Rigid-rotor harmonic-oscillator term values from the radial equation

1. Premises and conventions

I want the lowest rotation-vibration levels of a diatomic molecule in a ¹Σ⁺ electronic state, and I want to know which order of correction the result leaves out. I start from four premises.

(a) The nuclei, of masses m₁ and m₂, move non-relativistically on one Born-Oppenheimer potential V(r), which depends on their distance r alone. Couplings to other electronic states and electronic contributions to the nuclear kinetic energy are left out.

(b) The state has zero electron spin and zero electronic angular momentum along the axis. Nuclear spin is left out too, so the angular momentum in the problem is that of the nuclear motion, with quantum number J.

(c) V is smooth near r_e, where it has its single lowest minimum. I set V(r_e) = 0 and write k = V''(r_e) > 0.

(d) The vibrational amplitude is small compared with r_e. Section 3 turns this into an expansion parameter λ, and I expand in powers of λ at fixed quantum numbers.

Energies are E, and term values are T = E/(hc), in wavenumbers. The angular frequency is Ω = √(k/μ), and ω_e = Ω/(2πc) is the corresponding wavenumber, so ħΩ = hcω_e.

2. From two nuclei to one radial equation

The nuclear Hamiltonian is

H = −(ħ²/2)(∇₁²/m₁ + ∇₂²/m₂) + V(|r₂ − r₁|).

I introduce the centre of mass R = (m₁r₁ + m₂r₂)/M, with M = m₁ + m₂, and the relative vector r = r₂ − r₁. The chain rule gives

∇₁ = (m₁/M)∇_R − ∇_r,
∇₂ = (m₂/M)∇_R + ∇_r.

On squaring and dividing by the masses, the cross terms are −(2/M)∇_R·∇_r and +(2/M)∇_R·∇_r, and they cancel. What remains is

∇₁²/m₁ + ∇₂²/m₂ = ∇_R²/M + ∇_r²/μ,  1/μ = 1/m₁ + 1/m₂.

The centre of mass therefore moves freely. I drop its kinetic energy and keep

[−(ħ²/2μ)∇² + V(r)]ψ = Eψ.

In spherical coordinates the Laplacian is

∇²ψ = (1/r) ∂²(rψ)/∂r² − L²ψ/(ħ²r²),

and the spherical harmonics satisfy L²Y_JM = ħ²J(J+1)Y_JM with J = 0, 1, 2, … I insert ψ = u(r)Y_JM/r. The factor 1/r removes the first derivative, and after dividing by Y_JM/r I have

−(ħ²/2μ)u'' + [V(r) + ħ²J(J+1)/(2μr²)]u = Eu.  (1)

The volume element r²dr turns the normalisation into ∫|u|²dr = 1, and regularity of ψ at the origin requires u(0) = 0. No approximation has been made between the premises and (1).

3. The small parameter

The oscillator length is ℓ = √(ħ/(μΩ)). I measure the displacement in this length and the energy in ħΩ:

r = r_e + ℓq,  λ = ℓ/r_e,  E = ħΩε.

Three coefficients follow.

Kinetic term: ħ²/(2μℓ²) = ħΩ/2.
Quadratic potential term: kℓ²/2 = μΩ²ℓ²/2 = ħΩ/2.
Centrifugal term at r_e: ħ²/(2μr_e²) = ħΩλ²/2.

For the higher Taylor terms of V I define the dimensionless numbers

a₃ = r_eV'''(r_e)/(6k),  a₄ = r_e²V''''(r_e)/(24k).

The cubic term V'''ℓ³q³/6, divided by ħΩ = kℓ², is λa₃q³. The quartic term becomes λ²a₄q⁴ in the same way. Equation (1) now reads

[−½ d²/dq² + ½q² + λa₃q³ + λ²a₄q⁴ + … + ½λ²J(J+1)(1 + λq)⁻²]u = εu.  (2)

Since λ² = ħ/(r_e²√(kμ)), the limit λ → 0 at fixed a₃, a₄, … is the limit of heavy nuclei on a given potential.

The point r = 0 lies at q = −1/λ. The oscillator functions found below carry the factor exp(−q²/2), which at that point equals exp(−1/(2λ²)). It vanishes faster than any power of λ as λ → 0. For the power series in λ I therefore let q run over the whole line and require decay at both ends.

4. The leading problem and its levels

I keep two parts of the potential in (2): ½q², and the centrifugal term at q = 0. These are two separate truncations. The first makes the vibration harmonic, and the second makes the rotor rigid. The retained centrifugal term is a constant, so it shifts every level of given J without changing u:

hu = [ε − ½λ²J(J+1)]u,  h = −½ d²/dq² + ½q².  (3)

To find the eigenvalues of h I define

a = (q + d/dq)/√2,  a† = (q − d/dq)/√2.

Multiplying out, with (d/dq)q − q(d/dq) = 1, gives a†a = h − ½ and aa† = h + ½, hence [a, a†] = 1.

Let u be normalised with a†au = nu. Then n = ‖au‖² ≥ 0. The commutator shows that au, unless it is zero, is an eigenfunction of a†a with eigenvalue n − 1. If n were not an integer, repeated lowering would reach a negative eigenvalue, which is impossible. So n is one of 0, 1, 2, …

All these values occur. The equation au₀ = 0 has the normalisable solution u₀ ∝ exp(−q²/2), and a† raises the eigenvalue by one with ‖a†u‖² = n + 1 ≠ 0.

Each value occurs once. The first-order equation au₀ = 0 has one solution up to a factor, and a maps the functions of eigenvalue n + 1 one-to-one into those of eigenvalue n.

Writing v for n, I get ε = v + ½ + ½λ²J(J+1). Multiplication by ħΩ and division by hc give

T(v,J) = ω_e(v + ½) + B_eJ(J+1),  (4)

ω_e = √(k/μ)/(2πc),
B_e = ħ²/(2μr_e²hc) = h/(8π²cμr_e²).

The ratio of the two constants is half the square of the expansion parameter:

B_e/ω_e = λ²/2.  (5)

5. What the truncation leaves out

Equation (2) is unchanged when q and λ both change sign. The levels are therefore series in λ², and the odd orders vanish. I need the first correction that does not depend on J and the first one that does.

With phases chosen so that a|v⟩ = √v |v−1⟩, the relation q = (a + a†)/√2 gives

q|v⟩ = √(v/2) |v−1⟩ + √((v+1)/2) |v+1⟩.

Applying q repeatedly, I collect

⟨v|q²|v⟩ = v + ½,
⟨v|q⁴|v⟩ = (v+½)² + (v+1)(v+2)/4 + v(v−1)/4 = (3/4)(2v² + 2v + 1),
⟨v+1|q³|v⟩ = 3((v+1)/2)^(3/2),
⟨v+3|q³|v⟩ = √((v+1)(v+2)(v+3)/8).

The second line is the squared norm of q²|v⟩. The third adds the three orderings of two upward steps and one downward step. Elements to lower states follow by symmetry.

5a. The part independent of J. At order λ² the quartic term acts in first order and the cubic term in second order. The energy denominators for the cubic term are −1 and −3 upward and +1 and +3 downward, so its sum is

a₃²{−(9/8)[(v+1)³ − v³] − (1/24)[(v+1)(v+2)(v+3) − v(v−1)(v−2)]}
= −a₃²(30v² + 30v + 11)/8.

With λ² = 2B_e/ω_e from (5), the term value changes by

δT_vib = 2B_e[(3/4)a₄(2v² + 2v + 1) − a₃²(30v² + 30v + 11)/8].  (6)

5b. The part proportional to J(J+1). I expand (1 + λq)⁻² = 1 − 2λq + 3λ²q² − … The constant is already in (4). At order λ⁴ two contributions depend on J.

The quadratic term in first order gives (3/2)λ⁴J(J+1)(v + ½).

The linear term −λ³J(J+1)q combines with the cubic term λa₃q³ in second order. The cross term has a factor 2, and the sum over intermediate states is

−3((v+1)/2)² + 3(v/2)² = −(3/2)(v + ½).

The product is 2 · a₃ · (−1) · (−3/2) λ⁴J(J+1)(v + ½) = 3a₃λ⁴J(J+1)(v + ½). The square of the linear term is of order λ⁶ and does not enter here. Adding the two contributions and using (5) again,

δT_rot = (6B_e²/ω_e)(1 + 2a₃)(v + ½)J(J+1).  (7)

5c. Reading the orders. Relative to ω_e(v + ½), the correction (6) is of order B_e/ω_e. Relative to B_eJ(J+1), the correction (7) is of order B_e/ω_e as well. Each part of (4) is thus the leading term of its own kind.

The two parts must not be mixed in this count. In absolute size (6) is of order B_e, the same order as the rotational term that (4) retains. For a general V, equation (4) does not give the total term value through order B_e. The rotational term remains meaningful because (6) is independent of J and cancels from differences taken at fixed v:

T(v,J+1) − T(v,J) = 2B_e(J+1)[1 + O(B_e/ω_e)],
T(1,0) − T(0,0) = ω_e[1 + O(B_e/ω_e)].

6. A check on a solvable potential

I want a test that does not use perturbation theory. I take

V(r) = ½kr_e²(1 − r_e/r)².

Near r_e, with ξ = (r − r_e)/r_e, it expands as ½kr_e²(ξ² − 2ξ³ + 3ξ⁴ − …). It has the required k, with a₃ = −1 and a₄ = 3/2. In terms of ρ = r/r_e and t = λ², equation (1) is

−(t/2)u'' + [(1 − 1/ρ)²/(2t) + tJ(J+1)/(2ρ²)]u = εu.

I try u = ρ^s exp(−κρ), for which u''/u = s(s−1)/ρ² − 2sκ/ρ + κ². Matching powers of ρ gives

ρ⁻²: s(s−1) = 1/t² + J(J+1),
ρ⁻¹: κ = 1/(t²s),
ρ⁰: ε = 1/(2t) − tκ²/2.

The positive root for s makes u(0) = 0. The function has no node for ρ > 0, so it is the lowest state for its J, that is v = 0. With σ_J = ts,

ε(0,J) = (1 − σ_J⁻²)/(2t),  σ_J = t/2 + √(1 + t²(J+½)²).  (8)

Expansion in t yields

ε(0,J) = ½ + ½tJ(J+1) − t/4 + t²/16 − (3/4)t²J(J+1) + O(t³).

The first two terms are (4). The term −t/4 is what (6) gives for v = 0: 9/8 − 11/8 = −1/4. The last written term is what (7) gives: (3/2)(1 − 2)(½) = −3/4. The solvable case confirms both the leading result and the order of what it omits.

How fast do the omitted terms shrink with λ, compared with the rotational interval that (4) retains? For the potential of this section and v = 0, the plot shows the J = 1−0 interval λ² of (4) in units of ħΩ, together with the sizes of the errors of (4) in the lowest level and in that interval, both taken from (8). At small λ the error in the level runs parallel to the retained interval, whereas the error in the interval falls more steeply, as λ⁴.

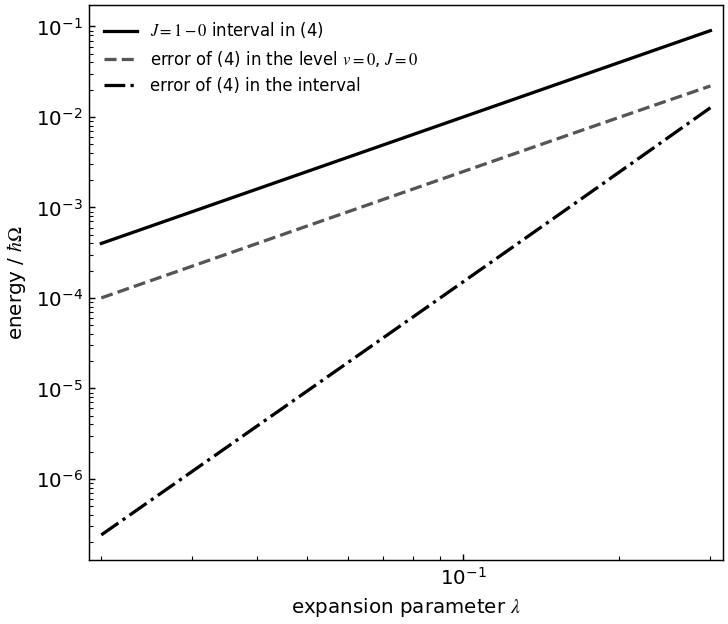

7. Numerical illustration: a CO-like model in a ¹Σ⁺ state

I take the masses of a carbon and an oxygen atom, 12 amu and 15.995 amu. The force constant k = 1900 N/m and the distance r_e = 1.13 Å are assumed, so the numbers below belong to this model and are not measured constants of CO.

The reduced mass is μ = m₁m₂/(m₁ + m₂) = 6.8562 amu. Equation (4) then gives

ω_e = 2168.7 cm⁻¹,
B_e = 1.9255 cm⁻¹.

Fundamental interval: T(1,0) − T(0,0) = ω_e = 2168.7 cm⁻¹.

J = 1−0 line in v = 0: T(0,1) − T(0,0) = 2B_e = 3.8511 cm⁻¹, or a frequency 2cB_e = 1.1545 × 10¹¹ Hz.

The expansion parameter is λ = 0.0421, and the ratio (5) is B_e/ω_e = 8.88 × 10⁻⁴.

To put sizes on the omitted terms I give the model the potential of section 6, with the same k and r_e. Equation (8) places the J = 1−0 line at 3.8408 cm⁻¹, which is 0.267 percent below 2B_e. Equation (6) shifts the fundamental by −6B_e = −11.6 cm⁻¹ at leading order. Relative to ω_e this is 0.533 percent, yet it is three times the whole J = 1−0 interval 2B_e. In this model the fundamental and the rotational line each carry a relative correction of order B_e/ω_e, while the absolute correction to the fundamental exceeds the rotational interval.